# Analytic π and π* bands of the cubic perovskite

## Model and conventions

In the cubic perovskite ABO₃ with lattice constant $a$, the B cations occupy the points $\mathbf n$ of a simple cubic lattice. The oxygen atoms $\mathrm O_x$, $\mathrm O_y$ and $\mathrm O_z$ lie midway between neighbouring B cations along the three axes. The results hold under four premises.

1. The electrons are independent, and spin contributes a degeneracy of two. The basis consists of the d orbitals of B and the 2p orbitals of oxygen, taken real and orthonormal. The A cation contributes no orbital.
2. The Hamiltonian $H$ has the full symmetry of the cubic crystal. Boundary conditions are periodic over $N\ge3$ cells along each axis, and densities of states refer to $N\to\infty$.
3. Hopping connects each B cation with its six neighbouring oxygen atoms and connects no other pair of atoms. The π hopping element has magnitude $\beta=|V_{pd\pi}|>0$.
4. The $t_{2g}$ orbitals $d_{xy}$, $d_{yz}$, $d_{zx}$ have the on-site energy $e_d$. The 2p orbitals perpendicular to their B–O bond, called $p_\pi$ orbitals, have the on-site energy $e_p$. The difference $D=e_d-e_p$ is positive.

For a wave vector $\mathbf k$ write $s_x=\sin(k_xa/2)$ and $s_y=\sin(k_ya/2)$, and define

$$E_m=\frac{e_d+e_p}{2},\qquad u=s_x^2+s_y^2,\qquad Q(u)=\sqrt{\frac{D^2}{4}+4\beta^2u}. \tag{1}$$

The variable $u$ runs from 0 to 2; we abbreviate $Q_1=Q(1)$ and $Q_2=Q(2)$. The complete elliptic integral is written with the parameter $m$ as its argument, $K(m)=\int_0^{\pi/2}(1-m\sin^2\varphi)^{-1/2}\,d\varphi$.

## Statement

**Planes.** The three $t_{2g}$ and six $p_\pi$ orbitals of a cell form three uncoupled sets, each confined to a plane. The $xy$ set consists of $d_{xy}$, of $p_y$ on $\mathrm O_x$ and of $p_x$ on $\mathrm O_y$. The formulas below refer to this set; those of the $yz$ and $zx$ sets follow by cyclic permutation of the axes.

**Bands.** Each set gives a flat nonbonding band at $E_0=e_p$, a π band $E_-$ and a π* band $E_+$:

$$E_\pm(\mathbf k)=\frac{e_d+e_p}{2}\pm\sqrt{\frac{D^2}{4}+4\beta^2\left[\sin^2\frac{k_xa}{2}+\sin^2\frac{k_ya}{2}\right]}. \tag{2}$$

None of the three depends on $k_z$.

**Composition.** The flat band has no d character. The d weights of the π* and π states are

$$w_\pm=\frac12\left(1\pm\frac{D}{2Q(u)}\right). \tag{3}$$

At $\Gamma$ ($\mathbf k=0$), and on the whole line $k_x=k_y=0$, the π* state is pure d and has the energy $e_d$.

**Width.** The π* and π bands have the same width,

$$W=\sqrt{\frac{D^2}{4}+8\beta^2}-\frac D2. \tag{4}$$

**Density of states.** Per cell, per spin and per set, the π* and π bands have the density of states

$$g(E)=\frac{|E-E_m|}{\pi^2\beta^2}\,K(1-\varepsilon^2),\qquad \varepsilon=1-\frac{(E-e_d)(E-e_p)}{4\beta^2}, \tag{5}$$

for $|\varepsilon|\le1$, and $g=0$ elsewhere. The flat band adds $\delta(E-e_p)$. At the bottom and top of the π* band, $g$ has steps of height

$$g_{\rm b}=\frac{D}{4\pi\beta^2},\qquad g_{\rm t}=\frac{Q_2}{2\pi\beta^2}. \tag{6}$$

At $E_s=E_m+Q_1$ it has a logarithmic peak:

$$g(E)\simeq\frac{Q_1}{\pi^2\beta^2}\,\ln\frac{8\beta^2}{Q_1|E-E_s|}\qquad(E\to E_s). \tag{7}$$

The π band is the mirror image of the π* band about $E_m$.

**Population.** When the π and flat bands are full and the π* bands are empty, the $t_{2g}$ orbitals of one cation hold

$$n_d=3\left(1-\left\langle\frac{D}{2Q(u)}\right\rangle\right) \tag{8}$$

electrons, where the brackets denote the average over the Brillouin zone.

## Values for a model of KTaO₃

Take B = Ta and fix the filling by the formal charges K⁺, Ta⁵⁺ and O²⁻. The nine orbitals then hold twelve electrons per cell, which fill the three π bands and the three flat bands. Among the nine bands formed by these orbitals, the highest filled level is $e_p$ and the lowest empty level is $e_d$. Both occur at $\Gamma$, so these bands have a direct gap equal to $D$.

We identify $D$ with the compiled direct gap of KTaO₃, 4.35 eV (Bilc 2008), and use the compiled lattice constant $a$ = 3.9885 Å at 300 K (Wikipedia). The hopping element is an assumed parameter, $\beta$ = 1.5 eV. The numbers that follow rest on this assumption and on the identification of $D$, and are those of the model.

| $u$ | $E_+-e_p$ (eV) | $E_--e_p$ (eV) | $w_+$ | $g$ in the π* band (eV⁻¹) |
|---|---|---|---|---|
| 0 | 4.35 | 0 | 1 | 0.154 |
| 1 | 5.88 | −1.53 | 0.793 | logarithmic peak |
| 2 | 6.94 | −2.59 | 0.728 | 0.337 |

The table gives the levels at the symmetry points. For the sets $(xy,yz,zx)$, the values of $u$ are $(1,0,1)$ at $\mathrm X=(\pi/a)(1,0,0)$, $(2,1,1)$ at $\mathrm M=(\pi/a)(1,1,0)$ and $(2,2,2)$ at $\mathrm R=(\pi/a)(1,1,1)$.

The π* width is 2.59 eV. The peak lies 1.53 eV above the band bottom, which is above the middle of the band. Counting both spins and all three sets, the step at the conduction edge is $6g_{\rm b}/a^3$ = 1.45 × 10²² eV⁻¹ cm⁻³. Equation (8) gives 1.15 electrons in the $t_{2g}$ orbitals of a cation whose formal configuration is d⁰. The four remaining $p_\pi$ spin orbitals of each oxygen atom hold $4-n_d/3$ = 3.62 electrons.

## The Hamiltonian of one plane

Consider a B–O bond along $x$. The reflections $y\to-y$ and $z\to-z$ leave both atoms in place and commute with $H$. A matrix element between orbitals on these atoms therefore vanishes unless the two orbitals have the same pair of parities.

| Parity in $y$, $z$ | Orbital on B | Orbital on $\mathrm O_x$ |
|---|---|---|
| even, even | $d_{x^2-y^2}$, $d_{3z^2-r^2}$ | $p_x$ |
| odd, even | $d_{xy}$ | $p_y$ |
| even, odd | $d_{zx}$ | $p_z$ |
| odd, odd | $d_{yz}$ | none |

Permuting the axes shows that $d_{xy}$ couples to $p_y$ on the bonds along $x$, to $p_x$ on the bonds along $y$, and to no 2p orbital on the bonds along $z$. Each $p_\pi$ orbital couples to one kind of $t_{2g}$ orbital, and the two $e_g$ orbitals couple to the 2p orbitals that point along the bonds. With premise 3, this proves the separation into sets. It also shows that the $xy$ set splits into $N$ uncoupled layers, each with $N^2$ d orbitals and $2N^2$ p orbitals.

The reflection $x\to-x$ through a cation reverses the sign of $d_{xy}$ and exchanges the $p_y$ orbitals on its two sides, so their hopping elements are opposite. The reflection that exchanges $x$ and $y$ preserves $d_{xy}$ and makes the elements along the two axes equal.

Let $|\mathbf n\rangle$ be the $d_{xy}$ orbital at $\mathbf n$. Let $|\mathbf n\pm\mathbf b/2\rangle$ be the p orbitals of the set on the adjacent bonds, with $\mathbf b=a\hat{\mathbf x}$ or $a\hat{\mathbf y}$. With a suitable common sign for the p orbitals, the hopping elements are

$$\langle\mathbf n|H|\mathbf n\pm\mathbf b/2\rangle=\pm\beta. \tag{9}$$

Both derivations start from these elements and the two on-site energies.

## First derivation: Bloch sums and integration over the zone

### Bands

For each of the three orbitals form the Bloch sum $N^{-1}\sum_{\mathbf r}e^{i\mathbf k\cdot\mathbf r}|\mathbf r\rangle$, where $\mathbf r$ runs over the positions of that orbital in the layer. By Bloch's theorem $H$ does not connect different wave vectors. By (9), the element between the d sum and the sum on $\mathrm O_x$ is

$$\beta\left(e^{ik_xa/2}-e^{-ik_xa/2}\right)=2i\beta s_x,$$

and the element to the sum on $\mathrm O_y$ is $2i\beta s_y$. In the order d, $\mathrm O_x$, $\mathrm O_y$,

$$H(\mathbf k)=\begin{pmatrix}e_d&2i\beta s_x&2i\beta s_y\\-2i\beta s_x&e_p&0\\-2i\beta s_y&0&e_p\end{pmatrix}. \tag{10}$$

Expansion along the first row gives

$$\det[E-H(\mathbf k)]=(E-e_p)\left[(E-e_d)(E-e_p)-4\beta^2u\right]. \tag{11}$$

The first factor is the flat band. Since $(E-e_d)(E-e_p)=(E-E_m)^2-D^2/4$, the second factor vanishes at $E=E_m\pm Q(u)$, which is (2).

### Composition

For $u>0$, multiplication by (10) shows that $(0,s_y,-s_x)$ is an eigenvector with energy $e_p$; it has no d component. The eigenvectors with energies $E_\pm$ are

$$\left(\tfrac D2\pm Q,\;-2i\beta s_x,\;-2i\beta s_y\right).$$

With $4\beta^2u=Q^2-D^2/4$, their squared norms are $2Q(Q\pm D/2)$. The squared d component is $(Q\pm D/2)^2$, and the ratio of the two is (3). For $u=0$ the matrix (10) is diagonal, with the pure d level at $e_d$ and two pure p levels at $e_p$, again in agreement with (3).

### Density of states

The energy depends on $\mathbf k$ through

$$\varepsilon=1-u=\tfrac12(\cos k_xa+\cos k_ya),$$

and by (11) this is the $\varepsilon$ of (5). We first find its probability density $\rho(\varepsilon)$ over the zone. For $N\to\infty$ the angles $k_xa$ and $k_ya$ are independent and uniformly distributed, so each cosine $c$ has the density $f(c)=1/(\pi\sqrt{1-c^2})$ on $(-1,1)$. The density of their mean is the convolution

$$\rho(\varepsilon)=2\int f(c)\,f(2\varepsilon-c)\,dc.$$

It is even in $\varepsilon$ because $f$ is even. For $0<\varepsilon<1$, put $c=\varepsilon+t$ and regroup the four linear factors under the root:

$$\rho(\varepsilon)=\frac{2}{\pi^2}\int_{-(1-\varepsilon)}^{1-\varepsilon}\frac{dt}{\sqrt{[(1-\varepsilon)^2-t^2]\,[(1+\varepsilon)^2-t^2]}}.$$

The substitution $t=(1-\varepsilon)\sin\varphi$ turns the integral into $(1+\kappa)K(\kappa^2)$, where $\kappa=(1-\varepsilon)/(1+\varepsilon)$. Landen's transformation, valid for $0\le\kappa<1$, states that $(1+\kappa)K(\kappa^2)=K\big(4\kappa/(1+\kappa)^2\big)$. Here $4\kappa/(1+\kappa)^2=1-\varepsilon^2$, so

$$\rho(\varepsilon)=\frac{2}{\pi^2}K(1-\varepsilon^2). \tag{12}$$

Within each of the two bands $\varepsilon$ is a monotonic function of $E$, with $|d\varepsilon/dE|=|E-E_m|/(2\beta^2)$. The product $g=\rho\,|d\varepsilon/dE|$ is (5).

## Second derivation: the squared Hamiltonian and closed walks

### Reduction to a Hückel problem

Work with the site orbitals of one layer. Let $S$ be the operator equal to $+1$ on d orbitals and $-1$ on p orbitals, and let $T$ be the hopping part of $H$. Then

$$h\equiv H-E_m=\tfrac D2S+T.$$

The operator $T$ turns d orbitals into p orbitals and p orbitals into d orbitals, so $ST+TS=0$. Together with $S^2=1$ this gives

$$h^2=\frac{D^2}{4}+T^2. \tag{13}$$

From (9),

$$T|\mathbf n\rangle=\beta\sum_{\mathbf b}\big(|\mathbf n+\mathbf b/2\rangle-|\mathbf n-\mathbf b/2\rangle\big),\qquad T|\mathbf n+\mathbf b/2\rangle=\beta\big(|\mathbf n\rangle-|\mathbf n+\mathbf b\rangle\big).$$

Two hops from a cation either return to it, in four ways of amplitude $\beta^2$ each, or reach one of its four neighbouring cations with amplitude $-\beta^2$. On the space of d orbitals, therefore,

$$T^2=\beta^2(4-C), \tag{14}$$

where $C$ is the Hückel connectivity matrix of the square lattice: its element is 1 between neighbouring cations and 0 otherwise.

### Levels of the square lattice

The matrix $C$ is the sum of two connectivity matrices of $N$-membered rings, one acting on each coordinate. Its eigenvalues are thus the sums of two ring eigenvalues.

The secular determinant $P_n(x)$ of an open chain of $n$ sites obeys $P_n=xP_{n-1}-P_{n-2}$, with $P_0=1$ and $P_1=x$. For $x=2\cos\theta$, induction gives $P_n=\sin[(n+1)\theta]/\sin\theta$. Closing the chain into a ring adds three terms to the determinant: $-P_{N-2}$ from the exchange of the two end sites, and $-1$ from each of the two cyclic permutations around the ring. The ring determinant is

$$P_N-P_{N-2}-2=2\cos N\theta-2.$$

Its $N$ roots, counted with multiplicity, are $x=2\cos\theta$ with $\theta=2\pi j/N$ and $j=0,\dots,N-1$.

The ring matrix equals $\tau+\tau^{-1}$, where $\tau$ is the translation by one cell. The eigenvalue $e^{-ika}$ of $\tau$ defines the wave number, so the two angles can be labelled $k_xa$ and $k_ya$. The eigenvalues of $C$ are then $2\cos k_xa+2\cos k_ya=4(1-u)$, and by (14) those of $T^2$ on the d space are $4\beta^2u$.

### Bands and composition

Let $\phi$ be a normalised d state with $T^2\phi=4\beta^2u\,\phi$. By (13), $h^2\phi=Q^2\phi$. The states

$$\psi_\pm=(h\pm Q)\phi=\left(\tfrac D2\pm Q\right)\phi+T\phi$$

therefore satisfy $h\psi_\pm=\pm Q\psi_\pm$. For $u>0$ both are nonzero, and their energies $E_m\pm Q$ are those of (2). The part $T\phi$ is pure p and has the squared norm $4\beta^2u=Q^2-D^2/4$. The d weight is consequently

$$\frac{(Q\pm D/2)^2}{(Q\pm D/2)^2+Q^2-D^2/4}=\frac{Q\pm D/2}{2Q},$$

which is (3). One state $\phi$, with equal amplitudes on all cations, has $u=0$. For it $T\phi=0$, so it is itself an eigenstate of $H$, pure d and of energy $e_d$.

It remains to count the p states. The $N^2-1$ nonzero states $T\phi$ are mutually orthogonal, because $\langle T\phi|T\phi'\rangle=\langle\phi|T^2|\phi'\rangle$. Their orthogonal complement in the p space has dimension $N^2+1$. For a state $\chi$ in this complement, $T\chi$ is a d state orthogonal to every $\phi$; hence $T\chi=0$ and the energy is $e_p$. One of these levels completes the π band at $u=0$, and the other $N^2$ form the flat band. All $3N^2$ states are accounted for.

### Density of states from walks

Let $\rho(\varepsilon)$ now denote the density of eigenvalues $\varepsilon=1-u$ of $C/4$, normalised to one. All cations are equivalent, so its moment of order $l$ is $4^{-l}\langle\mathbf n|C^l|\mathbf n\rangle$. This diagonal element counts the closed walks of $l$ steps from a given site. For $N>l$, no such walk winds around the periodic layer.

In units of $a$, each step changes both $x+y$ and $x-y$ by $\pm1$, and the four pairs of signs correspond one to one to the four directions. A walk closes when each of these two sequences of signs sums to zero. There are thus $\binom{2n}{n}^2$ closed walks of $2n$ steps and none of odd length. For $N\to\infty$ and $|z|>1$,

$$G(z)\equiv\int\frac{\rho(\varepsilon)\,d\varepsilon}{z-\varepsilon}=\sum_{n=0}^\infty\binom{2n}{n}^2\frac{1}{4^{2n}z^{2n+1}}.$$

Replace one binomial coefficient by means of Wallis's integral, $4^{-n}\binom{2n}{n}=\frac2\pi\int_0^{\pi/2}\sin^{2n}\theta\,d\theta$. The remaining sum is the binomial series $\sum_n\binom{2n}{n}(y/4)^n=(1-y)^{-1/2}$ with $y=\sin^2\theta/z^2$. Hence

$$G(z)=\frac2\pi\int_0^{\pi/2}\frac{d\theta}{\sqrt{z-\sin\theta}\,\sqrt{z+\sin\theta}}, \tag{15}$$

with principal square roots. Both sides are analytic outside the segment $[-1,1]$, so (15) holds throughout that region.

The Stieltjes inversion formula gives $\rho(\varepsilon)=-\pi^{-1}\,\mathrm{Im}\,G(\varepsilon+i0)$. For $0<|\varepsilon|<1$, the denominator in (15) is real where $\sin\theta<|\varepsilon|$ and equals $i\sqrt{\sin^2\theta-\varepsilon^2}$ where $\sin\theta>|\varepsilon|$. Therefore

$$\rho(\varepsilon)=\frac{2}{\pi^2}\int_{\arcsin|\varepsilon|}^{\pi/2}\frac{d\theta}{\sqrt{\sin^2\theta-\varepsilon^2}}=\frac{2}{\pi^2}K(1-\varepsilon^2),$$

where the last step uses $\cos\theta=\sqrt{1-\varepsilon^2}\,\sin\varphi$. Each eigenvalue of $C$ supplies one π* level and one π level, with $(E-E_m)^2=D^2/4+4\beta^2(1-\varepsilon)$. Multiplying $\rho$ by $|d\varepsilon/dE|=|E-E_m|/(2\beta^2)$ gives (5).

## Width, edges, peak and population

The remaining statements follow from (2), (3) and (5), which each route has established.

**Width.** The function $Q(u)$ increases from $D/2$ at $u=0$ to $Q_2$ at $u=2$. The difference is (4).

**Edges.** At the two edges of the π* band $\varepsilon=\pm1$, and $K(0)=\pi/2$. Equation (5) then gives $g=|E-E_m|/(2\pi\beta^2)$. Inserting $|E-E_m|=D/2$ and $Q_2$ gives (6).

Near the bottom of the band, expansion of (2) yields

$$E_+=e_d+\frac{\beta^2a^2}{D}(k_x^2+k_y^2)+O(k^4),\qquad m^*=\frac{\hbar^2D}{2\beta^2a^2},$$

where $m^*$ is the effective mass in the plane. A two-dimensional parabolic band has $m^*a^2/(2\pi\hbar^2)$ states per cell, spin and unit energy, and this equals $g_{\rm b}$. For the model of KTaO₃, $m^*$ is 0.463 electron masses.

**Peak.** The value $\varepsilon=0$ corresponds to $u=1$, the energy of the saddle points $(k_x,k_y)=(\pi/a,0)$ and $(0,\pi/a)$. Near it, $|\varepsilon|\simeq Q_1|E-E_s|/(2\beta^2)$. The limiting form $K(1-\varepsilon^2)\simeq\ln(4/|\varepsilon|)$ for $\varepsilon\to0$ then gives (7). Because $\rho$ is even, half of the π* states lie below $E_s$.

How much of the π* band does the logarithmic form describe? The figure compares (7) with the full density of states (5) from the bottom to the top of the band, for the model of KTaO₃ with $D$ = 4.35 eV and $\beta$ = 1.5 eV. The two agree near the peak at $E_s-e_p$ = 5.88 eV, but (7) is symmetric about $E_s$ and lies above the step $g_{\rm b}$ = 0.154 eV⁻¹ at the bottom and below the step $g_{\rm t}$ = 0.337 eV⁻¹ at the top.

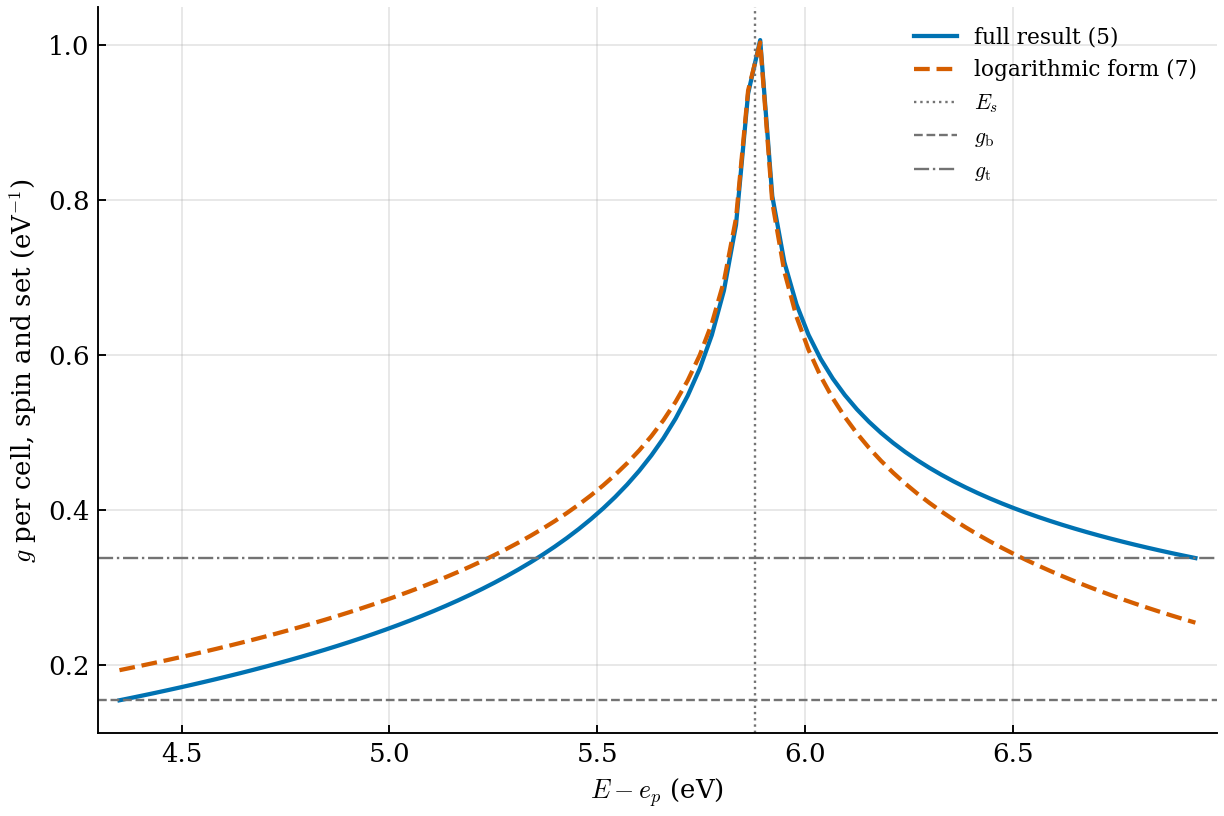

**Population.** The flat bands carry no d weight, and each of the three π bands holds two electrons per cell. Hence $n_d=6\langle w_-\rangle$, which is (8).

## What each route assumes

**Both routes** use the orthonormal basis, the mirror symmetries and the restriction to nearest-neighbour hopping that lead to (9). Both use $D>0$ to assign the pure d state to the upper band. For $D<0$ the energies (2) are unchanged, the pure d level is the top of the lower band, and $|D|$ replaces $D$ in (4).

**The Bloch route** uses translational symmetry in its first step, to reduce the layer to a $3\times3$ matrix for each wave vector. The absence of oxygen–oxygen hopping and the equality of the two oxygen energies give this matrix the form (10), so that $E-e_p$ factors out in (11). Its density of states rests on the explicit dispersion, on the uniform distribution of wave vectors for $N\to\infty$, and on Landen's transformation.

**The route through the squared Hamiltonian** begins with two conditions: hopping joins d orbitals to p orbitals, and each kind of orbital has a single on-site energy. Equal bond strengths and the square network enter later, in (14). Its density of states uses no wave vectors. It rests on the count of closed walks, on the theorem that the moments determine a distribution on a bounded interval, and on the analytic continuation of (15).

Equation (13) consequently holds even when the hopping elements differ arbitrarily from bond to bond. Since $T^2$ has no negative eigenvalue, every level of such a layer obeys $|E-E_m|\ge D/2$, and none lies strictly between $e_p$ and $e_d$. Since $T$ maps the $2N^2$ p orbitals into a space of dimension $N^2$, at least $N^2$ levels remain at $e_p$.